**Output voltage of an N-stage Dickson charge pump under load**

A Dickson pump raises a supply voltage by handing charge along a chain of capacitors whose lower plates are driven by two opposite clocks. Its output voltage under a steady load follows from charge conservation at each node and from the condition that connected nodes settle to a common voltage.

**1. Circuit and premises**

The pump has N stages, numbered k = 1, 2, …, N. All voltages are measured from ground. Stage k has a top node at voltage v_k, joined by a capacitance C to a clock line at voltage φ_k and by a parasitic capacitance C_p to ground. All stages are alike. The abbreviation

C_T = C + C_p

denotes the total capacitance of a top node.

Switch 0 joins the supply V_DD to node 1. Switch k, for k = 1, …, N − 1, joins node k to node k + 1. Switch N joins node N to the output. The premises are these.

(a) Each clock takes the two values 0 and V_DD, with frequency f. Neighbouring stages have opposite clocks: φ_k is high while φ_(k+1) is low, and conversely.

(b) Switch k, for k = 1, …, N, is closed while φ_k is high and open while φ_k is low. Switch 0 is closed while φ_1 is low. All switches are open during the clock edges.

(c) The switches are ideal. They have no threshold voltage and no leakage, they inject no charge, and they stay closed long enough for the voltages on their two sides to become equal. The clock lines stay at 0 or V_DD during this settling.

(d) The load draws a constant current I_out. A reservoir capacitor at the output is taken in the limit of infinite capacitance, so that V_out is constant within a period.

(e) The pump is in its periodic steady state: every node voltage repeats after the time 1/f.

By (a) and (b), a node has one closed switch at a time. While its clock is low, node k is connected to its source, which is node k − 1 or, for k = 1, the supply. While its clock is high, node k is connected to its receiver, which is node k + 1 or, for k = N, the output.

**2. The same charge passes every switch**

The charge on the top node of stage k is the sum of the charges on the two capacitor plates that meet there:

Q_k = C (v_k − φ_k) + C_p v_k = C_T v_k − C φ_k.  (1)

Let q_k be the charge that passes switch k towards the output in one period. Node k gains q_(k−1) while its clock is low and loses q_k while its clock is high. During the clock edges the node is isolated and Q_k does not change. Periodicity requires that Q_k return to its initial value, hence

q_(k−1) − q_k = 0 for k = 1, …, N.

All the q_k therefore equal one charge q. The reservoir must also recover its charge in each period. It receives q, and the load removes I_out/f. Therefore

q = I_out/f.  (2)

**3. Voltage gained in one stage**

Let L_k be the voltage of node k at the end of its low half-period, after it has received charge. Let H_k be its voltage at the end of its high half-period, after it has given charge away.

At the end of the low half-period φ_k = 0, and (1) gives Q_k = C_T L_k. The clock then rises to V_DD while the node is isolated. If v′ is the node voltage just after the edge, conservation of Q_k gives

C_T v′ − C V_DD = C_T L_k,

so that

v′ = L_k + V_DD C/C_T.  (3)

The parasitic capacitance thus divides the clock step: the top node rises by the fraction C/(C + C_p) of the clock swing.

The switch to the receiver now closes, and the charge q leaves the node. Since φ_k stays at V_DD, equation (1) shows that a loss of charge q lowers v_k by q/C_T. The settled voltage is

H_k = L_k + V_DD C/C_T − q/C_T.  (4)

The divisor in the last term is C_T, because both C and C_p give up charge when the top node falls.

The cycle closes consistently. When the clock falls, the isolated node drops by V_DD C/C_T, from H_k to L_k − q/C_T. The charge q received from the source then brings it back to L_k.

**4. Joining the stages**

Premise (c) supplies the connections between the stages. Node 1 settles to the supply voltage while its clock is low:

L_1 = V_DD.

Nodes k and k + 1 settle to a common voltage while φ_k is high and φ_(k+1) is low:

L_(k+1) = H_k for k = 1, …, N − 1.

The last node settles to the output voltage while its clock is high:

H_N = V_out.

Define the net gain of a stage as

g = H_k − L_k = (C V_DD − q)/C_T.  (5)

It is the same for every k. Repeated use of L_(k+1) = H_k = L_k + g gives L_k = V_DD + (k − 1) g, and hence H_N = V_DD + N g. With (2), the output voltage is

V_out = V_DD + N [ V_DD C/(C + C_p) − I_out/(f (C + C_p)) ].  (6)

**5. Equivalent source**

Equation (6) is linear in the load current and has the form V_out = V_oc − R_out I_out, with the open-circuit voltage

V_oc = V_DD [1 + N C/(C + C_p)]  (7)

and the output resistance

R_out = −∂V_out/∂I_out = N/(f (C + C_p)).  (8)

This resistance is present although the switches are ideal. It expresses the voltage step q/C_T that each of the N stages needs in order to pass on the charge q.

The parasitic capacitance lowers both V_oc and R_out. Its net effect at fixed C, f and I_out follows from differentiation of (6):

∂V_out/∂C_p = −N (C V_DD − I_out/f)/(C + C_p)².

By (5), the bracket is positive whenever a stage has a positive gain. In that case a larger C_p lowers the output voltage.

**6. Direct solution for four stages**

The argument above used the periodic state from the outset. For N = 4 the settling of the nodes can be followed from one half-period to the next, with V_out held fixed and the delivered charge as the unknown. Write s = V_DD C/C_T for the clock step at a top node.

Start at the end of a half-period in which φ_1 and φ_3 are low and φ_2 and φ_4 are high. Switches 0, 2 and 4 are closed. The settled voltages are

v_1 = V_DD, v_2 = v_3 = m, v_4 = V_out,

where m is still unknown. All switches open, and the clocks change. Nodes 1 and 3 rise by s, and nodes 2 and 4 fall by s. Switches 1 and 3 then close. Two nodes with equal capacitance C_T, whose clock lines stay fixed, settle to the mean of their voltages:

v_1 = v_2 = [(V_DD + s) + (m − s)]/2 = (V_DD + m)/2,

v_3 = v_4 = [(m + s) + (V_out − s)]/2 = (m + V_out)/2.

The clocks change back. Nodes 1 and 3 fall by s, and nodes 2 and 4 rise by s. Switches 0, 2 and 4 close, and nodes 2 and 3 settle to the new mean

m′ = [(V_DD + m)/2 + s + (m + V_out)/2 − s]/2 = (V_DD + 2m + V_out)/4.

The fixed point m′ = m is m* = (V_DD + V_out)/2. Subtracting it from both sides gives

m′ − m* = (m − m*)/2.

The deviation is halved in each period, so this pump approaches its periodic state from any initial value of m.

Just before switch 4 closes, node 4 is at (m + V_out)/2 + s. It settles to V_out and delivers the charge

q = C_T [(m* + V_out)/2 + s − V_out] = C V_DD − C_T (V_out − V_DD)/4.

Solving for V_out gives V_DD + 4 (C V_DD − q)/C_T, which is (6) for N = 4.

**7. Supply power and energy balance**

An energy balance provides a second check of the load term. For this purpose each clock driver connects its line either to the supply or to ground. The energy for operating the switches and any capacitance from the clock lines to ground are left out of the model.

The charge on the lower plate of C is C (φ_k − v_k). Over a rising edge and the high half-period that follows, φ_k rises by V_DD and v_k rises by g. The supply therefore delivers to this plate the charge

C (V_DD − g) = C (C_p V_DD + q)/C_T.

During the falling edge and the low half-period the line is connected to ground, and the driver takes no charge from the supply. Switch 0 takes a further charge q from the supply in each period. The total supply power is

P_in = f V_DD [ q + N C (q + C_p V_DD)/C_T ].  (9)

The output power is f q V_out. Insertion of (6) gives the difference

P_in − V_out I_out = f N (C C_p V_DD² + q²)/C_T = R_out I_out² + N f V_DD² C C_p/(C + C_p).  (10)

Both terms can be obtained separately from the dissipation.

*Transfer loss.* Let x be the charge already passed through a switch during one transfer. The energy dissipated is the integral of the remaining voltage difference over x. Between two top nodes, each of capacitance C_T, the difference is 2(q − x)/C_T, because it vanishes at x = q and both nodes change. The loss is

∫₀^q [2(q − x)/C_T] dx = q²/C_T.

At switch 0 and at switch N one side has a fixed voltage. The difference is then (q − x)/C_T, and the loss is q²/(2C_T). The N − 1 inner switches and the two end switches together dissipate

(N − 1) q²/C_T + 2 · q²/(2C_T) = N q²/C_T

per period. Multiplied by f, this equals R_out I_out².

*Clock loss.* During an edge the top node is isolated, and the driver sees C and C_p in series, with capacitance C C_p/C_T. Charging this capacitance from a supply at V_DD dissipates half of (C C_p/C_T) V_DD², and discharging it to ground dissipates the other half. For N stages at frequency f this is the last term of (10).

The dissipation found switch by switch and edge by edge thus accounts for the whole difference between supply power and output power.

**8. Illustration: pass-voltage pump of a 3D NAND chip**

A pump on a supply of V_DD = 2.5 V has to provide a pass voltage of 10 V. The model pump has these assumed parameters: N = 4 stages, C = 20 pF, C_p = 1 pF, f = 20 MHz and I_out = 0.2 mA.

The charge passed in each period is, by (2),

q = I_out/f = 10 pC.

The clock step at a top node is V_DD C/(C + C_p) = 2.38 V, and the voltage given up in the transfer is q/(C + C_p) = 0.476 V. The net gain of a stage is therefore g = 1.90 V. The settled node voltages are as follows.

| Stage k | End of low half-period, L_k (V) | End of high half-period, H_k (V) |
|---|---|---|
| 1 | 2.50 | 4.40 |
| 2 | 4.40 | 6.31 |
| 3 | 6.31 | 8.21 |
| 4 | 8.21 | 10.12 |

The last entry is the loaded output voltage, V_out = 10.12 V, which lies above the required pass voltage.

The equivalent source has V_oc = 12.02 V and R_out = 9.52 kΩ. The output falls to the pass voltage at the load current

I_max = (V_oc − 10 V)/R_out = 0.212 mA.

With three stages and the same capacitances, (7) gives an open-circuit voltage of 9.64 V. This is below the pass voltage even without a load, so the fourth stage is needed in this model.

Adding the equal net gains of N stages to the supply voltage, as in (6), gives the output voltage plotted here against the load current for three, four and five stages, with V_DD = 2.5 V, C = 20 pF, C_p = 1 pF and f = 20 MHz held fixed. The line for three stages lies below the pass voltage at every load, whereas those for four and five stages start above it and cross it, the latter at a larger current. Each added stage also makes the line steeper, and all three meet at V_out = V_DD when I_out = f C V_DD = 1 mA, where the net gain of a stage vanishes.

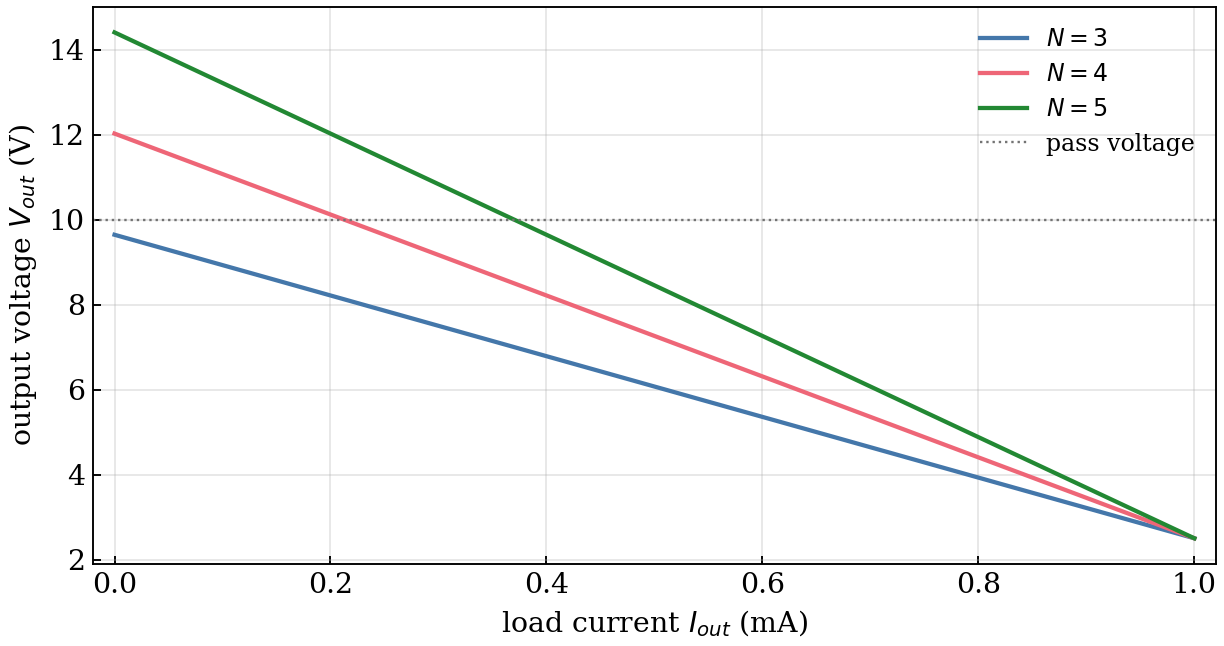

From (9), the supply power at the assumed load is 2.88 mW. The output power is 2.02 mW, and the ratio of output power to supply power is 0.702.